A wall site in a reactor is exposed to a pulse of gas that adsorbs irreversibly. In this model the gas is so plentiful that adsorption does not deplete it, and the free-site fraction obeys $\dot q=-\kappa c q$, where $c$ is the gas density relative to its peak and $\kappa$ is the filling rate at that peak. A stepwise calculation holds $c$ constant during each step of $\tau=25$ ms, using its value at the **start**, the **middle** or the **end** of the step. Two of these three rules are drawn.

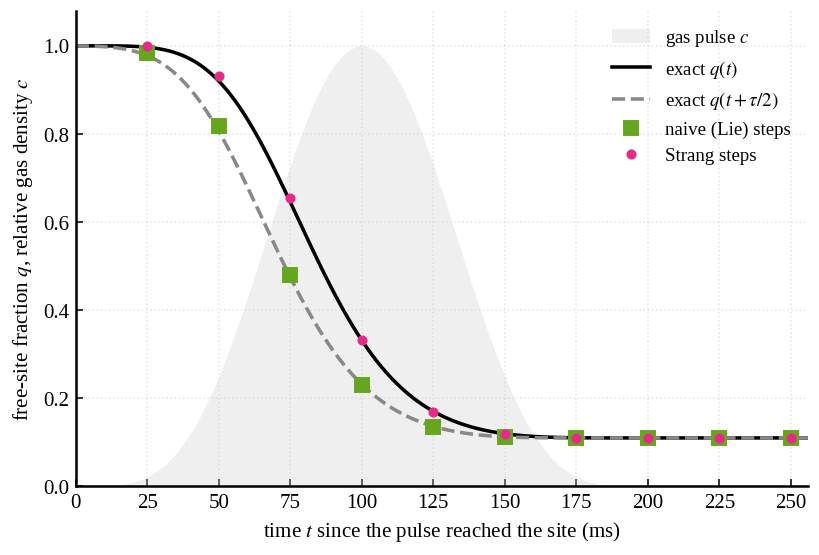

**Task.** Which rule produced the squares, and which the dots? Where would the missing rule put its point at 100 ms?

**Line of reasoning**

1. **Grey pulse and black curve.** Only the accumulated dose matters: $-\ln q=\kappa\int c\,dt$. The pulse has the form $\sin^4(\pi t/200\ \mathrm{ms})$, with an area of 75 ms. The height of the final plateau therefore fixes $\kappa$: its negative logarithm is about 2.2, so $\kappa\approx2.2/75\approx0.029\ \mathrm{ms^{-1}}$.

2. **Squares, rising side.** Up to 100 ms they lie below the black curve, so they have counted too much dose. While the pulse rises, the largest density in a step is the last one. The squares use the **end** value.

3. **Squares, falling side.** Now the end value is the smallest in each step, yet at 125 ms the square is still below the curve. The excess dose collected earlier is being paid back, but is not yet used up. To leading order, the excess in $-\ln q$ is $\kappa\tau c(t)/2$: it follows the height of the pulse, not its slope. At the peak it is $2.2\times12.5/75\approx0.37$, a factor $e^{-0.37}\approx0.69$ in $q$. Multiply the black curve's height at 100 ms by this factor and you arrive at the square.

4. **Dashed curve.** This is the black curve moved 12.5 ms to the left, and the squares follow it closely. The end rule gives nearly the right history, half a step early.

5. **Dots.** They stay close to the black curve on both flanks, with no such shift in time. They use the **middle** value.

6. **The missing rule.** By 100 ms, the start rule has used the densities at 0, 25, 50 and 75 ms. The first is zero, and the other three are exactly those that the end rule has used by 75 ms. So take the square at 75 ms and slide it one step to the right. It lands well above the black curve.

7. **Plateau.** Here squares and dots coincide, and the slid squares would join them. The start and end sums differ only by the first and last densities, both zero for a completed pulse. The final coverage alone could not have told you which rule was used; the identification has to be made while gas is present.